# Self-bias relaxation through a blocking capacitor

## Result

An electrode is driven through a blocking capacitor $C$ by a source of voltage $V_{\rm rf}\sin\omega t$. It draws a constant ion current $I_i$ from a plasma that is in contact with a large grounded wall. The electrons are Maxwellian, with temperature $T_e$ expressed in volts. Under premises P1–P4 below, the self-bias $V_{\rm dc}$ relaxes towards

$$V_{\rm final}=-T_e\ln B(a),\qquad a=\frac{V_{\rm rf}}{T_e}. \tag{1}$$

Here $B$ is the modified Bessel function of the first kind and order zero, written so as to keep the letter $I$ for currents. The scaled departure $u=(V_{\rm dc}-V_{\rm final})/T_e$ obeys

$$e^{-u(t)}=1+\left[e^{-u(0)}-1\right]e^{-t/\tau},\qquad \tau=\frac{C\,T_e}{I_i}. \tag{2}$$

The self-bias is defined from the capacitor voltage $V_C$ by an exponential average over one rf period $T_{\rm rf}=2\pi/\omega$:

$$e^{-V_{\rm dc}(t)/T_e}=\frac{1}{T_{\rm rf}}\int_t^{t+T_{\rm rf}}e^{-V_C(t')/T_e}\,dt'. \tag{3}$$

With this definition, Eq. (2) holds for any value of the ratio $\delta=T_{\rm rf}/\tau$. In the limit $\delta\to0$ at fixed $u$, $V_{\rm dc}$ coincides with the ordinary period average of the electrode potential.

## Conventions and premises

Potentials are measured from the grounded wall. The electrode potential is $V$, and the capacitor voltage is $V_C=V-V_{\rm rf}\sin\omega t$, so that the plate joined to the electrode carries the charge $CV_C$. The ion and electron currents $I_i$ and $I_e$ are positive magnitudes. The elementary charge is $q$, and the thermal energy of the electrons is $qT_e$.

**P1. Circuit.** The source is ideal, and its amplitude is constant for $t\ge0$. The capacitor has no leakage. The electrode absorbs the ions and electrons that reach it and emits nothing. Sheath and stray capacitances are set to zero.

**P2. Ions.** The plasma consists of electrons of mass $m$ and one species of singly charged positive ions of mass $M>2\pi m$. The temperature $T_e$ and the density at each sheath edge are constant in time. Ions enter each sheath at the Bohm speed $\sqrt{qT_e/M}$ and deliver a constant current to the surface behind it.

**P3. Electrons.** The electrons entering a sheath are Maxwellian, cross it without collisions and respond instantly to its voltage. The edges of the electrode sheath and the wall sheath share one potential $V_s$. Both sheaths retard electrons; at the electrode this requires $V\le V_s$ at every instant.

**P4. Wall.** The plasma stores no net charge. The wall collects an ion current $I_w$, and the limit $I_w/I_i\to\infty$ is taken.

## Derivation

### Step 1. Electron current to the electrode

Let $n_s$ be the density at the sheath edge and $v$ the velocity component towards the electrode. By energy conservation an electron reaches the surface if $v>v_m$, where $mv_m^2/2=q(V_s-V)$. The Maxwellian flux of these electrons is

$$\Gamma_e=n_s\sqrt{\frac{m}{2\pi qT_e}}\int_{v_m}^{\infty}v\,e^{-mv^2/2qT_e}\,dv=n_s\sqrt{\frac{qT_e}{2\pi m}}\;e^{(V-V_s)/T_e}.$$

The ion flux is $n_s\sqrt{qT_e/M}$ by P2. Both fluxes fall on the same area, so their ratio gives

$$I_e=K I_i\,e^{(V-V_s)/T_e},\qquad K=\sqrt{\frac{M}{2\pi m}}>1. \tag{4}$$

### Step 2. The wall fixes the plasma potential

Equation (4) applies to the wall with $V=0$ and with $I_w$ in place of $I_i$. By P4 the net currents to wall and electrode add to zero:

$$I_w\left(1-Ke^{-V_s/T_e}\right)+I_i-I_e=0.$$

Solving for the sheath-edge potential gives

$$V_s=T_e\ln K-T_e\ln\left(1+\frac{I_i-I_e}{I_w}\right).$$

By P3 and Eq. (4), $0<I_e\le KI_i$. The last logarithm therefore tends to zero as $I_w/I_i\to\infty$, at every phase of the cycle. In this limit

$$V_s=T_e\ln K,\qquad I_e=I_i\,e^{V/T_e}. \tag{5}$$

### Step 3. Charge balance on the capacitor

By P1 the net current to the electrode accumulates on the adjoining capacitor plate. Ions raise its charge and electrons lower it. With Eq. (5) and $V=V_C+V_{\rm rf}\sin\omega t$,

$$C\frac{dV_C}{dt}=I_i-I_e=I_i\left[1-e^{V_C/T_e}\,e^{a\sin\omega t}\right]. \tag{6}$$

The period average of the last factor is the integral representation of the Bessel function:

$$\frac{1}{2\pi}\int_0^{2\pi}e^{a\sin\theta}\,d\theta=B(a).$$

Hence the function

$$g(t)=\frac{e^{a\sin\omega t}}{B(a)}$$

is positive and periodic, and its average over any interval of length $T_{\rm rf}$ is 1.

### Step 4. Reduction to a linear equation

Take Eq. (1) as the definition of the constant $V_{\rm final}$, and introduce

$$w(t)=e^{-[V_C(t)-V_{\rm final}]/T_e}.$$

Then $e^{V_C/T_e}=1/[B(a)\,w]$, so that

$$\frac{I_e}{I_i}=\frac{g}{w},\qquad \frac{dV_C}{dt}=-\frac{T_e}{w}\frac{dw}{dt}. \tag{7}$$

Equation (6) becomes $-(CT_e/w)\,dw/dt=I_i(1-g/w)$. Multiplying by $-w/I_i$ leaves a linear equation, in which the time constant $\tau=CT_e/I_i$ appears:

$$\tau\frac{dw}{dt}=g(t)-w. \tag{8}$$

The integrating factor $e^{t/\tau}$ gives its solution,

$$w(t)=w(0)\,e^{-t/\tau}+\frac1\tau\int_0^t g(t')\,e^{-(t-t')/\tau}\,dt'. \tag{9}$$

The first term is positive and the second is non-negative. Thus $w$ stays positive, and $V_C=V_{\rm final}-T_e\ln w$ is defined for all $t\ge0$.

### Step 5. Average over one period

Let $\bar w(t)$ be the average of $w$ over the interval from $t$ to $t+T_{\rm rf}$. Multiplying Eq. (3) by $e^{V_{\rm final}/T_e}$ shows that $\bar w=e^{-u}$. Differentiation with respect to the limits of the integral gives

$$\frac{d\bar w}{dt}=\frac{w(t+T_{\rm rf})-w(t)}{T_{\rm rf}},$$

which is also the average of $dw/dt$ over the same interval. Since $g$ averages to 1, the average of Eq. (8) is

$$\tau\frac{d\bar w}{dt}=1-\bar w. \tag{10}$$

The difference $\bar w-1$ therefore decays as $e^{-t/\tau}$, so that $\bar w(t)=1+[\bar w(0)-1]e^{-t/\tau}$. With $\bar w=e^{-u}$ this is Eq. (2). As $t\to\infty$, $u$ tends to zero and $V_{\rm dc}$ tends to the value in Eq. (1). This proves both equations.

### Step 6. Relation to the ordinary average

Take two instants $t_1<t_2$ within one averaging interval. By Eq. (8),

$$w(t_2)-w(t_1)=\frac1\tau\int_{t_1}^{t_2}g\,dt'-\frac1\tau\int_{t_1}^{t_2}w\,dt'.$$

The first term lies between 0 and $\delta$, and the term subtracted lies between 0 and $\delta\bar w$. Any two values of $w$ in the interval thus differ by at most $\delta\max(1,\bar w)$, and the same bound holds for $|w-\bar w|$. Dividing by $\bar w$ gives

$$\left|e^{-(V_C-V_{\rm dc})/T_e}-1\right|\le\delta\,\max(1,e^{u}). \tag{11}$$

As $\delta\to0$ at fixed $u$, $V_C$ approaches $V_{\rm dc}$ throughout the interval. The source voltage averages to zero, so the period average of $V$ equals that of $V_C$ and approaches $V_{\rm dc}$ as well.

## Consequences

### Final ripple and initial value

Moving the lower limit in Eq. (9) to $-\infty$ and dropping the first term gives a periodic solution $w_p$ of Eq. (8). Put $s=t-t'$ and split the integral into periods. Each period contributes $e^{-\delta}$ times the preceding one, and the geometric series sums to

$$w_p(t)=\frac{1}{\tau\,(1-e^{-\delta})}\int_0^{T_{\rm rf}}g(t-s)\,e^{-s/\tau}\,ds. \tag{12}$$

In the integrand $e^{-\delta}\le e^{-s/\tau}\le1$, and $g$ integrates to $T_{\rm rf}$. Therefore

$$\frac{\delta}{e^{\delta}-1}\le w_p\le\frac{\delta}{1-e^{-\delta}}. \tag{13}$$

The two bounds are in the ratio $e^\delta$. The peak-to-peak ripple of $V_C$ in the periodic state is thus at most $\delta T_e=I_iT_{\rm rf}/C$.

The difference of two solutions of Eq. (8) decays as $e^{-t/\tau}$, so

$$w(t)=w_p(t)+[w(0)-w_p(0)]\,e^{-t/\tau}. \tag{14}$$

The average of $w_p$ is constant and hence equals 1 by Eq. (10). Averaging Eq. (14) over the first period gives the initial value needed in Eq. (2):

$$e^{-u(0)}=1+[w(0)-w_p(0)]\,\frac{1-e^{-\delta}}{\delta}. \tag{15}$$

### A sufficient condition for a retarding sheath

By Eqs. (4) and (7), the requirement $V\le V_s$ of P3 is equivalent to $g/w\le K$. Let $\rho=w(0)/w_p(0)$. If $\rho\ge1$, Eq. (14) gives $w\ge w_p$. If $\rho<1$, the same equation gives

$$w-\rho\,w_p=(1-\rho)\left[w_p(t)-w_p(0)\,e^{-t/\tau}\right].$$

The bracket is the non-negative integral term of Eq. (9), so $w\ge\rho\,w_p$. In both cases $w\ge\min(1,\rho)\,w_p$. The maximum of $g$ is $e^a/B(a)$. With the lower bound in Eq. (13), the sheath retards electrons for all $t\ge0$ provided that

$$Q\equiv\frac{e^{a}}{B(a)}\,\frac{e^{\delta}-1}{\delta\,\min(1,\rho)}\le K. \tag{16}$$

The number $Q$ is an upper bound on $I_e/I_i$. The condition limits how far above its periodic value the capacitor voltage may start.

### Unequal relaxation from the two sides

By Eq. (2), $e^{-u}-1$ keeps its sign and shrinks steadily, so the bias approaches $V_{\rm final}$ without overshoot. Substituting $\bar w=e^{-u}$ in Eq. (10) gives the rate:

$$\frac{dV_{\rm dc}}{dt}=\frac{I_i}{C}\left(1-e^{u}\right). \tag{17}$$

To first order in $u(0)$, Eq. (2) reduces to $u=u(0)\,e^{-t/\tau}$. For large negative $u$ the rate tends to its ceiling $I_i/C$, and the bias rises along a linear ramp set by the ion current.

Let $t_\varepsilon$ be the time at which $|u|$ has fallen to a tolerance $\varepsilon$, with $0<\varepsilon<|u(0)|$. Solving Eq. (2) for the time gives

$$t_\varepsilon=\tau\ln\frac{e^{-u(0)}-1}{e^{\varepsilon}-1}\quad\text{for }u(0)<0,\qquad t_\varepsilon=\tau\ln\frac{1-e^{-u(0)}}{1-e^{-\varepsilon}}\quad\text{for }u(0)>0. \tag{18}$$

For a start far below the final bias, the leading term of $t_\varepsilon$ is $\tau|u(0)|=C\,|V_{\rm dc}(0)-V_{\rm final}|/I_i$, the time the ions need to deliver the missing charge. For a start above the final bias, $t_\varepsilon$ is less than $-\tau\ln(1-e^{-\varepsilon})$ for every initial value that P3 admits.

## Numerical illustration

Consider a small O₂ research reactor with $C$ = 1 nF and $I_i$ = 10 mA. The discharge is represented by a model plasma obeying P1–P4, with O₂⁺ of mass 32 amu assumed as the single ion species. The assumed parameters are $T_e$ = 3 V, a drive frequency of 13.56 MHz and an amplitude $V_{\rm rf}$ = 100 V. The results below are those of this model.

Equations (4) and (5) give $K$ = 96.4 and $V_s$ = 13.7 V. With $a$ = 33.3, Eqs. (1) and (2) give $V_{\rm final}$ = -91.99 V and $\tau$ = 300 ns. The rf period is 73.7 ns, so $\delta$ = 0.246, and the final ripple is at most 0.737 V. Quadrature of Eq. (12) gives $w_p(0)$ = 0.938.

The relaxation is started by a step in amplitude at $t=0$, with $I_i$ and $T_e$ assumed unchanged. Before the step the circuit is in its periodic state at an assumed amplitude $V_1$ of 120 V (case A) or 95 V (case B). The current is finite, so $V_C$ is continuous at the step. Hence

$$w(0)=w_{p1}(0)\,\frac{B(V_1/T_e)}{B(a)},$$

where $w_{p1}$ is Eq. (12) evaluated at the earlier amplitude. Equations (15) and (16) then give the following values.

| Quantity | Case A | Case B |
|---|---|---|
| $V_C(0)$ in V | -111.53 | -86.88 |
| $u(0)$ | −6.39 | 1.11 |
| $Q$ | 16.3 | 84.3 |

In both cases $Q<K$, so the sheath retards electrons throughout the transient. The self-bias follows from Eq. (2). Each entry below refers to the rf period that begins at the stated time, which is why the first row differs from $V_C(0)$.

| $t/\tau$ | $t$ in ns | $V_{\rm dc}$ in V, case A | $V_{\rm dc}$ in V, case B |
|---|---|---|---|
| 0 | 0 | -111.17 | -88.66 |
| 1 | 300 | -108.18 | -91.15 |
| 2 | 600 | -105.20 | -91.71 |
| 4 | 1200 | -99.43 | -91.96 |
| 6 | 1800 | -94.71 | -91.99 |
| 10 | 3000 | -92.07 | -91.99 |

In case A the bias rises during the first two time constants at a mean rate of 9.95 mV/ns, close to the ceiling $I_i/C$ = 10 mV/ns of Eq. (17). For a tolerance $\varepsilon$ = 0.1, corresponding to 0.30 V, Eq. (18) gives a settling time of 2592 ns in case A and 586 ns in case B. The second lies below the bound of 706 ns that holds for every admissible start above the final bias.

The two sides relax unequally: in case A the bias climbs along the ramp of slope $I_i/C$ and bends away only within a few $T_e$ of $V_{\rm final}$, while in case B it drops quickly from above. The figure shows $V_{\rm dc}(t)$ from Eq. (2) after the step to $V_{\rm rf}$ = 100 V, with $T_e$ = 3 V and $\tau$ = 300 ns in both cases. The vertical lines mark the settling times of Eq. (18) for $\varepsilon$ = 0.1.

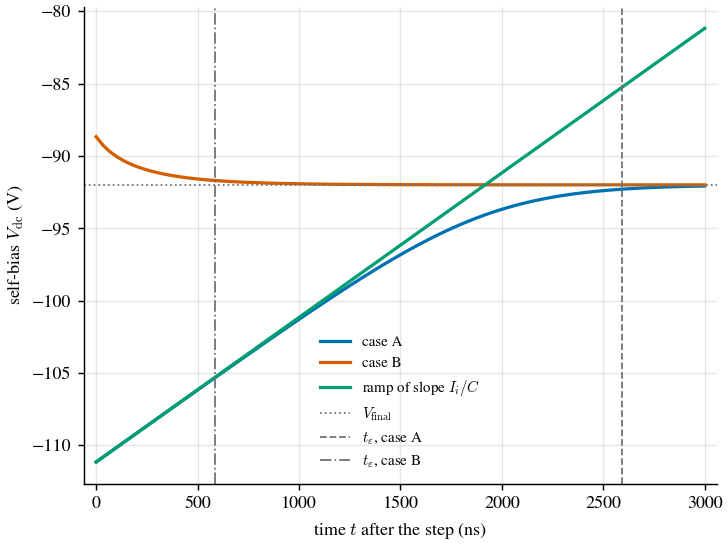

